# The ionisation energy and the tail of the electron density

**Student:** An atom has many electrons, bound with different energies. Why should a single energy fix how the total density decays?

**Lecturer:** Because finding one electron far away leaves an ion behind, and the ion's energy cannot lie below that of its ground state. We will turn this into upper and lower bounds on the density.

Use atomic units, with energies in hartree and lengths in bohr. For $N\ge2$ nonrelativistic electrons and a fixed point nucleus of charge $Z$,

$$H_N=\sum_{i=1}^N\left(-\frac12\nabla_i^2-\frac{Z}{r_i}\right)+\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}.$$

Let $E_+$ be the bottom of the spectrum of the ion's Hamiltonian $H_{N-1}$ on antisymmetric functions. Here is the first premise.

**(A)** The state $\psi$ is a real, normalised, antisymmetric eigenfunction of $H_N$ with energy $E$ and finite kinetic energy. Its density is continuous and positive, and $I=E_+-E>0$.

For the ground state, $I$ is the first ionisation energy. I write $\kappa=\sqrt{2I}$ and read derivatives in the weak sense, so that Coulomb cusps need no separate treatment.

## An equation for the square root of the density

**Student:** The Schrödinger equation governs $\psi$, in $3N$ dimensions. The density is an integral of $\psi^2$. I see no reason for it to obey a wave equation.

**Lecturer:** Fix the position $\mathbf r$ of electron 1 and regard $\Psi(\mathbf r)=\sqrt N\,\psi(\mathbf r;\,\cdot\,)$ as a function of everything else: the spin of electron 1, and the positions and spins of the others. Let $\langle\cdot,\cdot\rangle$ and $\|\cdot\|$ denote the scalar product and norm in those remaining variables. By the Born rule the density is $\rho(\mathbf r)=\|\Psi(\mathbf r)\|^2$. Define

$$u=\sqrt\rho,\qquad \chi=\Psi/u,\qquad \|\chi\|=1.$$

So $\chi$ is the conditional state of the rest, given an electron at $\mathbf r$.

Separate the terms of $H_N$ that contain electron 1, and substitute $-E=I-E_+$. With $\nabla$ acting on $\mathbf r$, the Schrödinger equation becomes

$$\left(-\frac12\nabla^2+I-\frac Zr\right)\Psi+(H_{N-1}-E_+)\Psi+W\Psi=0,\tag{1}$$

where $W=\sum_{j=2}^N1/d_j$ and $d_j=|\mathbf r-\mathbf r_j|$.

Now insert $\Psi=u\chi$, for which

$$\nabla^2\Psi=\chi\nabla^2u+2\nabla u\cdot\nabla\chi+u\nabla^2\chi.$$

Differentiating $\|\chi\|^2=1$ once gives $\langle\chi,\nabla\chi\rangle=0$. Differentiating again gives $\langle\chi,\nabla^2\chi\rangle=-\|\nabla\chi\|^2$. The scalar product of (1) with $\chi$ is therefore

$$-\frac12\nabla^2u+\left(I-\frac Zr+v_{\rm kin}+v_{\rm ion}+v_{\rm rep}\right)u=0,\tag{2}$$

with

$$v_{\rm kin}=\tfrac12\|\nabla\chi\|^2,\qquad v_{\rm ion}=\langle\chi,(H_{N-1}-E_+)\chi\rangle,\qquad v_{\rm rep}=\langle\chi,W\chi\rangle.$$

**Student:** You have hidden the whole many-body problem in three potentials that you cannot calculate.

**Lecturer:** I need their signs. The first is a squared norm. The second is nonnegative by the variational principle. The third is the mean of a positive function. Removing all three from (2) gives the Hoffmann-Ostenhof inequality,

$$-\frac12\nabla^2\sqrt\rho+\left(I-\frac Zr\right)\sqrt\rho\le0.\tag{3}$$

**Student:** Where did the Pauli principle go? Your $u$ has no nodes, like a state of bosons.

**Lecturer:** It is in $E_+$. At each $\mathbf r$, the function $\chi$ is antisymmetric in the other $N-1$ electrons. It is therefore an admissible trial state for the fermionic ion, which is why $v_{\rm ion}\ge0$ holds with the fermionic $E_+$.

The same decomposition gives $\|\nabla\Psi\|^2=|\nabla u|^2+u^2\|\nabla\chi\|^2$. Since the kinetic energy is finite, $\nabla u$ is square integrable, as is $u$ itself.

## From a differential inequality to a bound

**Student:** Still, (3) constrains a Laplacian. How does it constrain the size of the function?

**Lecturer:** Through a comparison principle. Let $L=-\tfrac12\nabla^2+U$, with $U$ bounded and positive for $r>R$. Take continuous functions $f$ and $F$ that are square integrable there together with their gradients. Suppose $Lf\le0\le LF$ for $r>R$, and $f\le F$ on the sphere $r=R$. Then $f\le F$ throughout $r>R$.

To prove it, put $w=\max(f-F,0)$, which vanishes on the sphere. Multiply $L(f-F)\le0$ by $w$ and integrate by parts:

$$\int_{r>R}\left(\tfrac12|\nabla w|^2+Uw^2\right)d^3r\le0.$$

Neither term can be negative and $U>0$, so $w=0$.

**Student:** And what do you compare with?

**Lecturer:** For $k>0$ and real constants $q$ and $\gamma$, take

$$L_{q,\gamma}=-\frac12\nabla^2+\frac{k^2}2-\frac qr+\frac\gamma{r^2},\qquad f_b=r^be^{-kr}.$$

On radial functions $\nabla^2f=f''+2f'/r$, so

$$\nabla^2f_b=\left[k^2-\frac{2k(b+1)}r+\frac{b(b+1)}{r^2}\right]f_b,$$

and hence

$$L_{q,\gamma}f_b=\left[\frac{k(b+1)-q}r+\frac{\gamma-\frac12b(b+1)}{r^2}\right]f_b.\tag{4}$$

The constant term has cancelled through the choice of exponential. The $1/r$ term cancels if

$$b=\frac qk-1.\tag{5}$$

**Student:** The $1/r^2$ term survives, and it may have the wrong sign for your principle.

**Lecturer:** Then add one term. Keep (5) and put $F_a=(1+a/r)f_b=f_b+af_{b-1}$. Applying (4) to both pieces gives

$$L_{q,\gamma}F_a=\left[\gamma-\tfrac12b(b+1)-ak+\frac ar\left(\gamma-\tfrac12b(b-1)\right)\right]\frac{f_b}{r^2}.$$

Choose $a$ so that the constant part of the bracket is $+1$ or $-1$, as required. Beyond a large enough $R$, the bracket has that sign, the potential in $L_{q,\gamma}$ is bounded and positive, and $\tfrac12f_b\le F_a\le2f_b$.

A continuous function has a maximum on the sphere $r=R$, and a positive one has a positive minimum. We can therefore scale $F_a$ to lie above or below it on the sphere and apply the comparison principle. For continuous $f$, square integrable with its gradient, this gives two rules at large $r$:

- **Upper rule.** If $L_{q,\gamma}f\le0$, then $f\le Cf_b$ for some constant $C$.
- **Lower rule.** If $L_{q,\gamma}f\ge0$ and $f>0$, then $f\ge C'f_b$ for some $C'>0$.

In both, $b$ is given by (5) and does not depend on $\gamma$. Inequality (3) is the case $k=\kappa$, $q=Z$, $\gamma=0$. From (A) alone, then,

$$\rho\le C^2\,r^{2(Z/\kappa-1)}e^{-2\kappa r}\quad\text{at large }r.\tag{6}$$

## Screening

**Student:** That power contains the bare nuclear charge. A distant electron should see the nucleus screened by the other $N-1$.

**Lecturer:** We discarded the screening when we dropped $v_{\rm rep}$. To recover it, I need the ion to be localised.

**(B)** The energy $E_+$ is an eigenvalue of finite degeneracy, separated from the rest of the ion's spectrum by a gap $\Delta>0$. Its eigenfunctions $\Phi$ have finite $\|r_j\Phi\|$ and $\|\nabla_j(r_j^2\Phi)\|$.

I include the spin of electron 1 in $\Phi$, since $H_{N-1}$ does not act on it, and call this eigenspace the ground level. We must control the difference between the true repulsion and that of a point charge,

$$D=W-\frac{N-1}r.$$

**Student:** A multipole expansion needs $r_j<r$. You integrate over all $r_j$, including the points where $d_j=0$.

**Lecturer:** So use an inequality that holds on both sides of $r_j=r$. The triangle inequality gives $|r-d_j|\le r_j$, and thus also $r/d_j\le1+r_j/d_j$. Therefore

$$\left|\frac1{d_j}-\frac1r\right|\le\frac{r_j}{r\,d_j}=\frac{r_j}{r^2}\,\frac r{d_j}\le\frac1{r^2}\left(r_j+\frac{r_j^2}{d_j}\right).$$

Hardy's inequality in three dimensions, $\|f/d_j\|\le2\|\nabla_jf\|$, handles the singularity wherever $\mathbf r$ lies. Apply it to $f=r_j^2\Phi$ and sum over $j$. For every normalised $\Phi$ in the ground level,

$$\|D\Phi\|\le\frac c{r^2},\qquad c=\max_\Phi\sum_{j=2}^N\left(\|r_j\Phi\|+2\|\nabla_j(r_j^2\Phi)\|\right).\tag{7}$$

By (B), the constant $c$ is finite.

**Student:** But $\chi$ need not lie in the ground level. It could contain diffuse excited states that screen badly.

**Lecturer:** Those states cost at least $\Delta$. Write $\chi=\chi_0+\chi_1$, with $\chi_0$ in the ground level and $\chi_1$ orthogonal to it. Their norms satisfy $p_0^2+p_1^2=1$, and the gap gives $v_{\rm ion}\ge\Delta p_1^2$. Expand

$$\langle\chi,D\chi\rangle=\langle D\chi_0,\chi_0\rangle+2\langle D\chi_0,\chi_1\rangle+\langle\chi_1,D\chi_1\rangle.$$

Bound the first two terms with (7) and the Cauchy–Schwarz inequality. In the third use $D\ge-(N-1)/r$, which follows from $W>0$. Then

$$\langle\chi,D\chi\rangle\ge-\frac c{r^2}\left(p_0^2+2p_0p_1\right)-\frac{N-1}r\,p_1^2.$$

Since $p_0^2\le1$ and $2p_0p_1\le1$, and since $v_{\rm rep}=(N-1)/r+\langle\chi,D\chi\rangle$,

$$v_{\rm ion}+v_{\rm rep}\ge\frac{N-1}r-\frac{2c}{r^2}+\left(\Delta-\frac{N-1}r\right)p_1^2.$$

For $r\ge(N-1)/\Delta$ the last term is nonnegative: the excitation energy outweighs any screening lost.

Define the charge of the ion, $Q=Z-N+1$. Equation (2), with $v_{\rm kin}\ge0$, now gives $L_{Q,-2c}\,u\le0$ with $k=\kappa$. By the upper rule, at large $r$,

$$u\le C\,r^\beta e^{-\kappa r},\qquad\beta=\frac Q\kappa-1.\tag{8}$$

## The lower bound

**Student:** A Gaussian would satisfy (8) too. You have not shown that the density decays this slowly.

**Lecturer:** For that I need the ground level to take part. For a real, normalised $\Phi$ in that level, define the Dyson amplitude $g(\mathbf r)=\langle\Phi,\Psi(\mathbf r)\rangle$. Cauchy–Schwarz gives $|g|\le u$ and $|\nabla g|\le\|\nabla\Psi\|$, so $g$ and its gradient are square integrable.

**(C)** For some such $\Phi$ and some $\eta>0$, the amplitude $g$ is continuous and satisfies $g\ge\eta u$ in all directions at large $r$.

By the Born rule, $g^2/\rho$ is the probability of finding the rest in the state $\Phi$, given an electron at $\mathbf r$. The premise keeps that probability at or above $\eta^2$.

**Student:** Isn't that assuming the answer?

**Lecturer:** It constrains the ratio of two functions and says nothing about how fast either decays. It is a real restriction, though. A nodal plane of $g$ would violate it, and we would be left with the upper bound (8).

Take the scalar product of (1) with $\Phi$. The term containing $H_{N-1}-E_+$ vanishes, and $W=(N-1)/r+D$ gives

$$\left(-\frac12\nabla^2+I-\frac Qr\right)g=-\langle D\Phi,\Psi\rangle.$$

By (7) and (C), the right side is at most $cu/r^2\le cg/(\eta r^2)$ in magnitude. Hence $L_{Q,c/\eta}\,g\ge0$ with $k=\kappa$, and the lower rule gives

$$u\ge g\ge C'r^\beta e^{-\kappa r}.\tag{9}$$

Square (8) and (9). Under (A), (B) and (C),

$$\boxed{\rho\sim r^{2\beta}e^{-2\sqrt{2I}\,r},\qquad\beta=\frac{Z-N+1}{\sqrt{2I}}-1.}\tag{10}$$

Here $\sim$ means that the ratio of the two sides stays between two positive constants at large $r$. I call the right side the envelope of the density. Taking logarithms gives $\ln\rho=-2\kappa r+2\beta\ln r+O(1)$, so the density determines the ionisation energy:

$$I=\frac18\lim_{r\to\infty}\left(\frac{\ln\rho}r\right)^2.$$

The higher levels of the ion entered through $\Delta$, and so affect the constants and the radius at which the bounds begin. They appear in neither $\kappa$ nor $\beta$.

## Orbital theories of beryllium

**Student:** In an orbital theory the tail is set by an orbital energy, not by $I$. How does that fit?

**Lecturer:** The same two rules apply. Suppose a bound orbital obeys $(-\tfrac12\nabla^2+v)\varphi=\varepsilon\varphi$ with $\varepsilon<0$, and that $\varphi>0$ and $|v+q/r|\le\gamma/r^2$ at large $r$. Then $L_{q,-\gamma}\varphi\le0\le L_{q,\gamma}\varphi$ with $k=\sqrt{-2\varepsilon}$, so

$$\varphi^2\sim r^{2b}e^{-2kr},\qquad k=\sqrt{-2\varepsilon},\qquad b=\frac qk-1.\tag{11}$$

This matches (10) if and only if $\varepsilon=-I$ and $q=Q$.

For beryllium, $Z=N=4$ and $Q=1$. Take the configuration $1s^22s^2$, with real, spherical, orthonormal orbitals $\varphi_1$ and $\varphi_2$. Assume that both decay exponentially, with $\varphi_2>0$ and $\varphi_1/\varphi_2$ bounded at large $r$. The density $\rho=2\varphi_1^2+2\varphi_2^2$ then has the envelope of $\varphi_2^2$.

By the shell theorem and orthonormality, the Coulomb potential of the product $\varphi_i\varphi_j$ is

$$V_{ij}(r)=\frac{\delta_{ij}}r+4\pi\int_r^\infty\varphi_i\varphi_j\left(\frac1s-\frac1r\right)s^2\,ds,$$

and the integral is exponentially small at large $r$. In the Hartree–Fock (HF) equation for $\varphi_2$, exchange cancels the orbital's repulsion with itself, leaving

$$v_{\rm HF}=-\frac4r+2V_{11}+V_{22}-V_{12}\frac{\varphi_1}{\varphi_2}.$$

Thus $q=4-2-1=1$. For the local density approximation (LDA), which I take with exchange and without correlation,

$$v_{\rm LDA}=-\frac4r+2V_{11}+2V_{22}-\left(\frac{3\rho}\pi\right)^{1/3}.$$

The last term decays exponentially, so $q=4-2-2=0$.

**Student:** So HF has the right charge, and reproduces the envelope if its orbital energy equals $-I$. LDA has $b=-1$ whatever its orbital energy, while $\beta=1/\kappa-1$ exceeds $-1$. It cannot match both factors in (10).

## A numerical illustration

**Lecturer:** Yes. For numbers, take a model of beryllium built from two Slater functions:

$$\varphi_1=\sqrt{\frac{\zeta_1^3}\pi}\,e^{-\zeta_1r},\qquad t=\sqrt{\frac{\zeta_2^5}{3\pi}}\,re^{-\zeta_2r},\qquad\varphi_2=\frac{t-S\varphi_1}{\sqrt{1-S^2}},$$

where $S=\int\varphi_1t\,d^3r$. The core exponent is an assumed parameter of the model, $\zeta_1$ = 3.7, for both atom and ion. Define

$$h_i=\int\varphi_i\left(-\tfrac12\nabla^2-\frac4r\right)\varphi_i\,d^3r,\qquad J_{ij}=\int\varphi_i^2V_{jj}\,d^3r,$$

$$K=\int\varphi_1\varphi_2V_{12}\,d^3r,\qquad X=\int\varphi_2^2\left(\frac{3\rho}\pi\right)^{1/3}d^3r.$$

The Slater–Condon rules give the energies of the determinants $1s^22s^2$ and $1s^22s$:

$$\tilde E=2h_1+2h_2+J_{11}+J_{22}+4J_{12}-2K,$$

$$\tilde E_+=2h_1+h_2+J_{11}+2J_{12}-K.$$

The expectation values of the two orbital Hamiltonians in $\varphi_2$ are

$$\varepsilon_{\rm HF}=h_2+2J_{12}+J_{22}-K,\qquad\varepsilon_{\rm LDA}=h_2+2J_{12}+2J_{22}-X.$$

Minimise each determinant's energy over $\zeta_2$. The atom has $\zeta_2$ = 0.955 and $\tilde E$ = -14.5565 hartree. The ion has $\zeta_2$ = 1.08 and $\tilde E_+$ = -14.2581 hartree. Their difference, the model's ionisation energy $\tilde I$, is 0.298 hartree, or 8.12 eV.

At the atom's minimum the integrals, in hartree, are $h_2$ = -1.5800, $J_{12}$ = 0.4764, $J_{22}$ = 0.3403, $K$ = 0.0225 and $X$ = 0.2215.

Adopt (A) to (C) for the atom, put $\tilde I$ into (10), and put the two orbital energies into (11). The last column is the envelope at 20 bohr divided by its value at 10 bohr.

| Energy used | Value (hartree) | Charge | Decay constant (1/bohr) | Power $\beta$ or $b$ | Envelope ratio |
|---|---|---|---|---|---|
| $\tilde I$ | 0.298 | 1 | 0.773 | 0.294 | 2.9 × 10⁻⁷ |
| $-\varepsilon_{\rm HF}$ | 0.309 | 1 | 0.787 | 0.271 | 2.1 × 10⁻⁷ |
| $-\varepsilon_{\rm LDA}$ | 0.168 | 0 | 0.580 | −1 | 2.3 × 10⁻⁶ |

**Student:** Your trial orbital decays with $\zeta_2$, which is larger than every decay constant in that table.

**Lecturer:** It solves none of the eigenvalue equations, so (10) and (11) do not apply to its own tail. It supplies the energies, and the numbers are the model's: $\tilde I$ is a difference of two variational energies, and the orbital energies are expectation values in trial orbitals.

**Student:** Then why do the first two rows differ? I expected Koopmans' theorem to make them equal.

**Lecturer:** With the same orbitals in atom and ion, the formulas do give $\tilde E_+-\tilde E=-\varepsilon_{\rm HF}$. Letting the ion choose its own $\zeta_2$ lowers its energy by 0.011 hartree. So $\tilde I<-\varepsilon_{\rm HF}$ in this model, and the HF envelope falls faster than that of the first row.

For LDA, subtracting the two orbital energies gives

$$\varepsilon_{\rm LDA}-\varepsilon_{\rm HF}=J_{22}+K-X,$$

which is 0.141 hartree. The local exchange term $X$ is smaller than the self-repulsion $J_{22}$, so the LDA level lies higher and its decay constant is smaller. Despite its lower power of $r$, the LDA envelope retains 7.9 times as large a fraction between the two radii as the envelope governed by the model's ionisation energy.

Compared with the envelope (10) built from $\tilde I$, the HF envelope falls slightly too fast and the LDA envelope much too slowly. The plot shows each divided by that envelope, with the decay constants and powers of the table and with the ratio set to 1 at 10 bohr. By 20 bohr the HF ratio has sunk to 0.73, while the LDA ratio has climbed to 7.9, because its smaller decay constant outweighs its lower power of $r$.

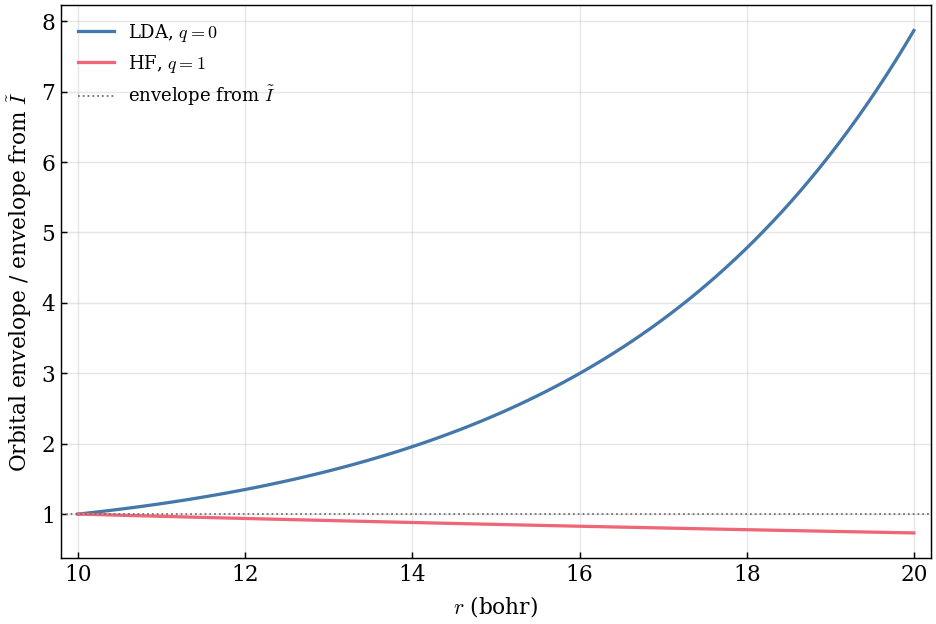

